# Why does a bridging precursor leave OH groups behind?

I am modelling one dimethylaluminium chloride pulse on an alumina step edge. The edge is a long row of OH groups, and each molecule needs two adjacent free ones. Once bound, it stays where it is. I supply as much precursor as the row can take, yet the count levels off below one Al per two OH. Where does the limit come from, how quickly is it approached, and what changes if kinks cut the edge into short segments?

## Answer

On a long row the reacted fraction of OH groups is

$$\theta(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right],$$

and it ends at $1-e^{-2}=$ 0.865. The remaining fraction, $e^{-2}=$ 0.135, sits as single OH groups between used neighbours. The six problems below derive this and then apply it to your edge.

**Conventions.** At $t=0$ every site of the row carries a free OH. Each pair of adjacent free sites reacts at the same constant rate $k$, whatever the rest of the row looks like. So $k$ is a rate *per pair*, not per site. A reaction uses up both sites for good. There is no desorption, no hopping, no binding to a single OH and no blocking of sites beyond the two used. "Free" means unreacted, and "stranded" means free with no free neighbour. Since one molecule uses two sites, the number of Al atoms per initial OH is $\theta/2$.

### Problem 1: The smallest row that shows the effect

A row has four OH groups and two ends. How many are stranded on average when nothing more can react?

**Solution.** Number the sites 1 to 4. The possible pairs are (1,2), (2,3) and (3,4). Their rates are equal, so each is the first to react with probability 1/3.

- If (1,2) goes first, sites 3 and 4 are still an adjacent pair. They react later, and nothing is stranded.
- If (3,4) goes first, the same holds for sites 1 and 2.
- If (2,3) goes first, sites 1 and 4 are both free but not adjacent. Two sites are stranded.

The mean is $\tfrac13\cdot 0+\tfrac13\cdot 0+\tfrac13\cdot 2=\tfrac23$.

The supply of precursor does not enter this count. The loss comes from the placement: a molecule in the middle separates two OH groups that would need each other.

### Problem 2: A rate equation for free runs

Now let the row be infinitely long. Let $P_n(t)$ be the probability that $n$ given consecutive sites are all free. Find $dP_n/dt$.

**Solution.** Reactions are irreversible, so $P_n$ can only lose probability. Two kinds of event spoil a free run of $n$ sites.

1. *A pair inside the run reacts.* The run contains $n-1$ adjacent pairs, all of them free. The loss rate is $k(n-1)P_n$.
2. *A pair straddling an end reacts.* One member is the end site of the run, and the other is the site just outside. That outer site must be free too, so $n+1$ consecutive sites must be free. There are two ends, and the loss rate is $2kP_{n+1}$.

Together,

$$\frac{dP_n}{dt}=-k\left[(n-1)P_n+2P_{n+1}\right],\qquad P_n(0)=1,\qquad n\ge 1.$$

For $n=1$ this reads $dP_1/dt=-2kP_2$: a single site can be used together with its left or its right neighbour.

### Problem 3: Coverage as a function of time

Solve these equations and find $\theta(t)=1-P_1(t)$ and its limit.

**Solution.** First remove the term that contains $P_n$ itself. Define

$$R_n=e^{(n-1)kt}P_n .$$

Differentiating the exponential cancels the inner-pair loss, which leaves

$$\frac{dR_n}{dt}=-2k\,e^{(n-1)kt}P_{n+1}=-2k\,e^{-kt}R_{n+1}.$$

Next replace time by the variable

$$u=1-e^{-kt},\qquad \frac{du}{dt}=k\,e^{-kt},$$

which runs from 0 towards 1. The equations become

$$\frac{dR_n}{du}=-2R_{n+1},\qquad R_n(0)=1.$$

Integrate $M$ times in succession, inserting the equation for the next $n$ each time:

$$R_n(u)=\sum_{j=0}^{M-1}\frac{(-2u)^j}{j!}+\text{remainder}.$$

The remainder is an $M$-fold integral of $(-2)^M R_{n+M}$. Because $P_{n+M}\le 1$, we have $R_{n+M}\le(1-u)^{-(n+M-1)}$, so

$$|\text{remainder}|\le\frac{(2u)^M}{M!}\,(1-u)^{-(n+M-1)}.$$

For fixed $u<1$ the factorial outgrows the powers, and the bound tends to zero as $M\to\infty$. Hence $R_n=e^{-2u}$ for every $n$, and

$$P_n=(1-u)^{n-1}e^{-2u}.$$

Setting $n=1$ gives

$$\theta(t)=1-e^{-2u}=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right].$$

At short times $\theta\approx 2kt$, because each site belongs to two pairs. As $t\to\infty$, $u\to1$ and

$$\theta_\infty=1-e^{-2}.$$

The rate $k$ has dropped out of the limit. Within these premises, a change of $k$ alters how fast the row fills but not where it stops.

### Problem 4: Stranded, or merely waiting?

If the pulse stops at time $t$, some free OH groups still have a free neighbour and could react in a longer pulse. Separate them from the stranded ones.

**Solution.** A stranded site is free while both its neighbours are used. Start from the probability $P_1$ that the site is free. Subtract the cases in which the left neighbour is free, $P_2$, and those in which the right neighbour is free, $P_2$. The case with both free has then been subtracted twice, so add $P_3$ once:

$$\begin{aligned}
p_{\text{str}}&=P_1-2P_2+P_3\\
&=e^{-2u}\left[1-2(1-u)+(1-u)^2\right]\\
&=u^2e^{-2u}.
\end{aligned}$$

The free sites that can still react make up the rest of $P_1$:

$$p_{\text{wait}}=(1-u^2)\,e^{-2u}.$$

Two consequences follow. First,

$$\frac{dp_{\text{str}}}{du}=2u(1-u)e^{-2u}\ge 0,$$

so the stranded fraction never falls, as irreversibility demands. Second, $p_{\text{wait}}\to0$ and $p_{\text{str}}\to e^{-2}$ as $u\to1$. In the final state every free OH is a single one.

### Problem 5: Short segments between kinks

Let a segment have $n$ OH groups and two ends that no molecule can bridge. Find the mean final number $S_n$ of stranded groups.

**Solution.** An empty segment has $S_0=0$, and a single OH has $S_1=1$. For $n\ge2$, the first reaction takes each of the $n-1$ pairs with equal probability. It leaves $j$ sites on one side and $n-2-j$ on the other, and the two parts then evolve independently. Averaging over $j$ gives

$$S_n=\frac{1}{n-1}\sum_{j=0}^{n-2}\left(S_j+S_{n-2-j}\right)=\frac{2}{n-1}\sum_{j=0}^{n-2}S_j .$$

For $n=4$ this is $\tfrac23(0+1+0)=\tfrac23$, in agreement with Problem 1.

Collect the numbers in $f(x)=\sum_n S_nx^n$, which converges for $|x|<1$ because $S_n\le n$. Multiply the recursion by $(n-1)x^n$ and sum over $n$:

$$x f'-f=\frac{2x^2}{1-x}\,f .$$

Division by $xf$ gives

$$\frac{f'}{f}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integrate, and fix the constant by $f/x\to S_1=1$ as $x\to0$:

$$f(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

Since $(1-x)^{-2}=\sum_r (r+1)x^r$, the coefficient of $x^n$ is

$$S_n=\sum_{m=0}^{n-1}(n-m)\frac{(-2)^m}{m!}.$$

For large $n$ the sum may be extended to infinity, since the added terms tend to zero. With $\sum_m(-2)^m/m!=e^{-2}$ and $\sum_m m(-2)^m/m!=-2e^{-2}$,

$$S_n-(n+2)\,e^{-2}\to0 .$$

Divided by $n$, this returns the stranded fraction $e^{-2}$ of the long row, now without any rate equation. The extra $2e^{-2}$ is the cost of the two ends.

### Problem 6: The dimethylaluminium chloride pulse

Apply the results to a model step edge. Each molecule is assumed to bridge two adjacent OH groups and to lose both methyl groups as methane:

$$2\,\mathrm{OH}+\mathrm{Al(CH_3)_2Cl}\;\rightarrow\;\mathrm{O_2AlCl}+2\,\mathrm{CH_4}.$$

Here the O and OH belong to the edge. The given conditions are a precursor partial pressure $p=$ 10 Pa, a temperature $T=$ 500 K, a pulse of $t_p=$ 0.2 s and a molecular mass $m=$ 92.5 amu. The OH spacing along the edge is an assumed $a=$ 0.3 nm.

Around the midpoint of each pair lies a target cell of length $a$ and assumed width $w=$ 0.3 nm, so the cells tile the edge without overlap. A molecule that hits the cell of a free pair reacts with an assumed probability $s=$ 0.001; otherwise it leaves.

Find (a) the state of a long edge after the pulse, (b) the final state, (c) the time needed to reach a fraction $f=$ 0.99 of the final coverage, and (d) the final state if kinks cut the edge into segments of an assumed 12 OH groups.

**Solution.** For an ideal gas in equilibrium at constant pressure, the number of impacts per area and time is $p/\sqrt{2\pi mk_BT}$. The rate per free pair is therefore

$$k=\frac{s\,a\,w\,p}{\sqrt{2\pi m k_BT}},$$

which gives $k=$ 11.0 s⁻¹.

**(a) After the pulse.** The variable of Problem 3 is $u=1-e^{-kt_p}=$ 0.890. Al atoms per length follow from $\theta/(2a)$.

| Quantity | After the pulse | Final state |
|---|---:|---:|
| Reacted fraction of OH, $\theta$ | 0.831 | 0.865 |
| Stranded fraction, $u^2e^{-2u}$ | 0.134 | 0.135 |
| Free but still able to react | 0.0351 | 0 |
| Al atoms per nm of edge | 1.39 | 1.44 |

**(b) Final state.** Perfect pairing would place $1/(2a)=$ 1.67 Al atoms on each nanometre. Random bridging reaches the fraction $1-e^{-2}$ of that number. A longer pulse can raise $\theta$ above its value at $t_p$ by at most $e^{-2u}-e^{-2}=$ 0.0334.

Each bound Al keeps one Cl, so the final edge holds

$$\frac{e^{-2}}{(1-e^{-2})/2}=\frac{2}{e^2-1}$$

stranded OH groups per Cl, or 0.313.

**(c) Time.** Set $\theta(t_f)=f\,(1-e^{-2})$ and solve for $t_f$:

$$t_f=-\frac1k\ln\!\left\{1+\tfrac12\ln\!\left[1-f\left(1-e^{-2}\right)\right]\right\}.$$

This gives $t_f=$ 0.315 s, which is longer than the pulse. Doubling the pressure doubles $k$ and halves $t_f$, while the final coverage stays the same.

The plot below shows how the OH groups of the long edge divide into reacted, stranded and still reactive ones over time, at a fixed pressure of 10 Pa and temperature of 500 K, with $k=$ 11.0 s⁻¹. The reacted fraction levels off at $1-e^{-2}$ as the groups that can still react run out, and the stranded ones remain.

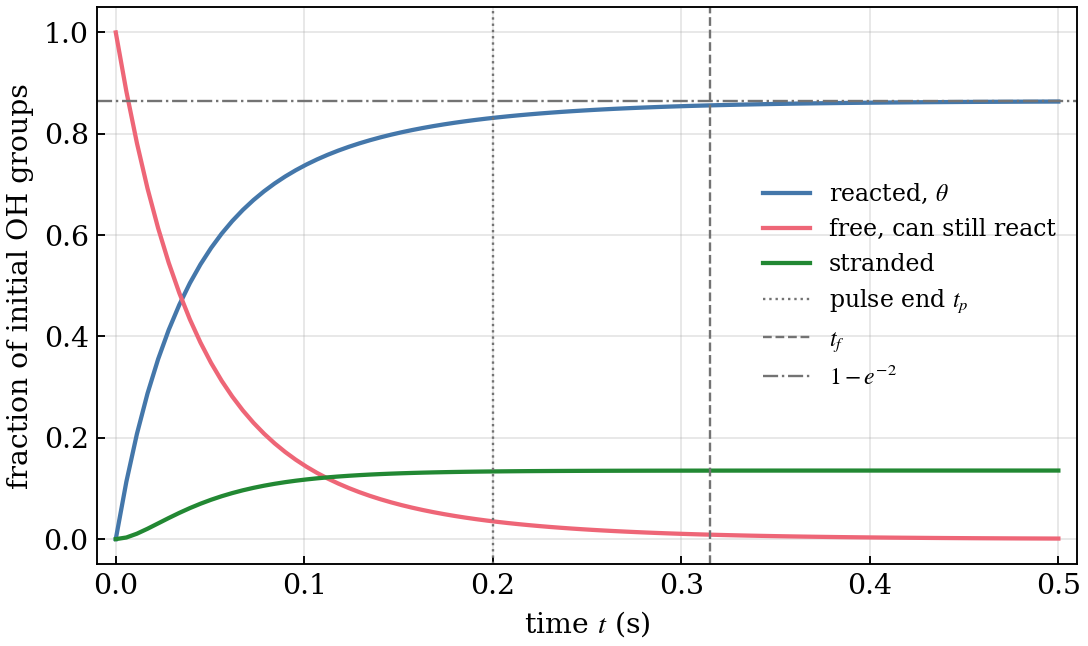

**(d) Segments.** The sum in Problem 5 gives 1.89 stranded OH groups per segment, a fraction 0.158 of its sites. That exceeds the long-row value 0.135, because each segment pays for its two ends. On average a segment takes up 5.05 Al atoms, whereas perfect pairing would give 6.

Your count therefore levels off because the OH groups that remain have lost their partners. On the long edge, the limit is $(1-e^{-2})/2=$ 0.432 Al atoms per initial OH instead of $\tfrac12$.